# Electronegativity equalisation and the step at a La–O–Si interface

A La cation and a Si cation face each other across an oxygen bridge. Let $N$ be the number of such pairs per area, $X$ the electronegativity difference and $H$ the summed hardness, both in energy units. If the two cations equalise their electronegativities against a mean-field charging energy $U$, the electrostatic step is

$$V=\frac{X}{q}\,\frac{U}{H+U},\qquad U=\frac{q^2Nd}{\varepsilon},$$

and for $X>0$, $H>0$ it stays below $X/q$. Two sites and one variable suffice to derive this.

## Conventions and premises

- $q>0$ is the elementary charge, and $n$ is the number of electrons moved from La to Si in each pair.
- The state $n=0$ is the reference. It carries no step, and $X$ and $H$ are defined there.
- The electronegativity of a site is $\chi=-\partial E/\partial N_e$, and its hardness is $\eta=\partial^2E/\partial N_e^2$, where $N_e$ is its electron number. For a parabolic site energy these are $\chi=(I+A)/2$ and $\eta=I-A$, with ionisation energy $I$ and electron affinity $A$. If hardness is instead defined as $(I-A)/2$, $H$ is twice the sum of the two hardnesses.
- $X=\chi_{\rm Si}-\chi_{\rm La}>0$ and $H=\eta_{\rm La}+\eta_{\rm Si}>0$.
- The bridging oxygen keeps its reference charge.
- The transferred charge forms two uniform sheets a distance $d$ apart, in a medium of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.
- $V$ is the potential on the La side minus the potential on the Si side.

## The two-site model

**Site energies.** La loses $n$ electrons and Si gains them. To second order in $n$, which defines the model, the energies relative to the reference are

$$E_{\rm La}=\chi_{\rm La}n+\tfrac12\eta_{\rm La}n^2,\qquad E_{\rm Si}=-\chi_{\rm Si}n+\tfrac12\eta_{\rm Si}n^2 .$$

Their sum is $-Xn+\tfrac12Hn^2$.

**Charging energy.** The sheets carry charge densities $+qNn$ at La and $-qNn$ at Si. By Gauss's law the field between them is $qNn/\varepsilon$, and it vanishes outside. Hence

$$V=\frac{qNnd}{\varepsilon}=\frac{Un}{q}.$$

The field energy per area is $\tfrac12\varepsilon(qNn/\varepsilon)^2d$. Division by $N$ gives $\tfrac12Un^2$ per pair.

**Minimum.** The total energy per pair is

$$E(n)=-Xn+\tfrac12(H+U)n^2 .$$

Since $H+U>0$, its single stationary point is the minimum:

$$n=\frac{X}{H+U},\qquad E_{\min}=-\frac{X^2}{2(H+U)} .$$

Inserting $n$ into $V=Un/q$ gives the stated step.

**Why this is equalisation.** The condition $E'(n)=0$ can be written as

$$\chi_{\rm La}+\eta_{\rm La}n+qV=\chi_{\rm Si}-\eta_{\rm Si}n .$$

The left side is the cost, per electron, of taking a further small amount of charge from La and carrying it up the electrostatic step. The right side is the gain, per electron, on placing it at Si. Rearranged, the condition reads

$$qV=X-Hn .$$

The electronegativity difference is thus shared between the step and the hardness. Because $Hn>0$, the step is smaller than $X/q$.

## Two limits, two bounds

The fraction of $X/q$ that appears as a step is

$$\frac{qV}{X}=\frac{1}{1+H/U}.$$

For $U\ll H$ the transfer tends to $X/H$ and the step to $XU/(qH)$, which is proportional to $N$. For $U\gg H$ the transfer tends to $X/U$ and the step to $X/q$. Since $H+U$ exceeds both $H$ and $U$, each limiting form of the step is also an upper bound:

$$V<\frac{X}{q}\quad\text{and}\quad V<\frac{X}{q}\frac{U}{H}.$$

The two bounds cross at $U=H$, where the step is half of $X/q$. The corresponding pair density is $N_{1/2}=\varepsilon H/(q^2d)$.

## Numbers for a model bridge

All parameters here are assumed: $X=$ 1.6 eV, $\eta_{\rm La}=$ 5 eV, $\eta_{\rm Si}=$ 7 eV, $d=$ 3.2 Å, $\varepsilon_r=$ 8 and $N=$ 5 × 10¹⁴ cm⁻². The results belong to this model.

1. The summed hardness is $H=$ 12 eV.
2. The charging energy is $U=$ 3.62 eV.
3. The transfer is $n=$ 0.102 electrons per pair.
4. The step is $V=$ 0.371 V, against a bound $X/q=$ 1.60 V.
5. The energy gained per pair is $|E_{\min}|=$ 0.0820 eV.

With the other parameters unchanged, the pair density sets the step as follows. The first and third densities are further assumed values, and the last row is $N_{1/2}$.

| $N$ (cm⁻²) | $U$ (eV) | $n$ | $V$ (V) | $qV/X$ |
|---|---|---|---|---|
| 10¹⁴ | 0.724 | 0.126 | 0.0910 | 0.0569 |
| 5 × 10¹⁴ | 3.62 | 0.102 | 0.371 | 0.232 |
| 10¹⁵ | 7.24 | 0.0832 | 0.602 | 0.376 |
| 1.66 × 10¹⁵ | 12 | 0.0667 | 0.800 | 0.500 |

Down the table the transfer per pair falls while the step rises: each added pair raises the potential against which all pairs transfer charge.

Which of the two bounds limits the step at a given pair density? The plot shows $V$ and both bounds against $N$ on logarithmic axes, with $X=$ 1.6 eV, $H=$ 12 eV, $d=$ 3.2 Å and $\varepsilon_r=$ 8 held fixed. The step follows the bound proportional to $N$ at low density, bends away around $N_{1/2}$, where the bounds cross at twice its value, and approaches $X/q$ from below at high density.

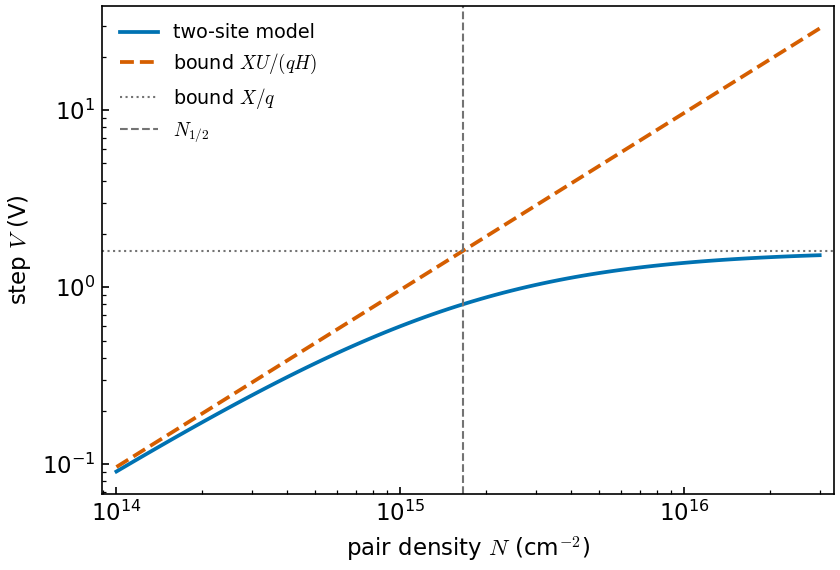

**Reading the formula backwards.** A step $V$ requires $X=qV(1+H/U)$. For a made-up reading of 0.5 V and the parameters of the second row, this gives $X=$ 2.16 eV. The bound alone gives the weaker statement $X>$ 0.500 eV, which needs no value for $H$ or $U$.

## Comparison with the general statement

The bound does not need a parabolic site energy. Replace $\tfrac12Hn^2$ by a differentiable convex function $g(n)$ on $n\ge0$ with $g'(0)=0$. The minimum then obeys

$$g'(n)+Un=X .$$

For $U>0$ the left side starts at zero and increases without limit, so there is one solution, and it has $n>0$. Convexity gives $g'(n)\ge0$, hence

$$qV=Un=X-g'(n)\le X .$$

The two-site model is the case $g'(n)=Hn$. If the curvature of $g$ is nowhere below $H$, then $g'(n)\ge Hn$, so $(H+U)n\le X$. The closed formula is then itself an upper bound on the step.

A quartic term shows this explicitly. Take $g=\tfrac12Hn^2+\tfrac14Bn^4$ with $B>0$. The condition becomes $n^3+pn=r$ with $p=(H+U)/B$ and $r=X/B$. Its real root is

$$n=2\sqrt{\frac p3}\,\sinh\!\left[\frac13\,\operatorname{arsinh}\!\left(\frac{3r}{2p}\sqrt{\frac3p}\right)\right].$$

For an assumed $B=$ 100 eV, the step is 0.350 V, below the parabolic value of 0.371 V.

## What the mean field contributes

The derivation uses one quantity $U$ in two roles. It fixes the step between the planes, and it fixes the potential difference felt by the transferring electron. For discrete charges these can differ. Let the electrostatic energy per pair be $\tfrac12(U-K)n^2$, where $K$ collects the departure from uniform sheets. The plane-averaged step is still $Un/q$, so for $H+U-K>0$

$$V=\frac Xq\,\frac{U}{H+U-K}.$$

This stays at or below $X/q$ precisely when $K\le H$. With an assumed $K=$ 3 eV, the step rises to 0.459 V and remains below the bound.

For an isolated pair of point charges $\pm qn$ the sign of $K$ follows directly. Their interaction energy is $-q^2n^2/(4\pi\varepsilon d)$, while $U\to0$ as $N\to0$. Therefore $K=q^2/(2\pi\varepsilon d)>0$: the attraction within the pair favours transfer.

## What the fixed oxygen charge contributes

Now let the oxygen exchange electrons too, again with uniform sheets. La loses $a$ electrons, Si loses $b$, and the oxygen midway between them gains $a+b$. The fields in the two halves, counted from La towards Si, are $qNa/\varepsilon$ and $-qNb/\varepsilon$, so

$$V=\frac{U}{2q}(a-b),$$

and the field energy per bridge is $\tfrac14U(a^2+b^2)$.

Choose equal cation electronegativities, $X=0$, and let the oxygen electronegativity exceed them by $Y$. With oxygen hardness $\eta_{\rm O}$ the energy is

$$E=-Y(a+b)+\tfrac12\eta_{\rm La}a^2+\tfrac12\eta_{\rm Si}b^2+\tfrac12\eta_{\rm O}(a+b)^2+\tfrac14U(a^2+b^2).$$

The two stationarity conditions are linear. Solving them gives

$$V=\frac{U}{2q}\,\frac{Y(\eta_{\rm Si}-\eta_{\rm La})}{(\eta_{\rm La}+U/2)(\eta_{\rm Si}+U/2)+\eta_{\rm O}(H+U)} .$$

For assumed $Y=$ 3 eV and $\eta_{\rm O}=$ 12 eV, with the other parameters as before except $X=0$, the step is 0.0439 V. The two-cation bound would be zero. The softer cation gives up more charge to the oxygen, and this imbalance produces a step without any electronegativity difference between the cations.

The bound $V\le X/q$ therefore rests on these premises: transfer between the two cations at fixed oxygen charge, a convex site energy and mean-field charging.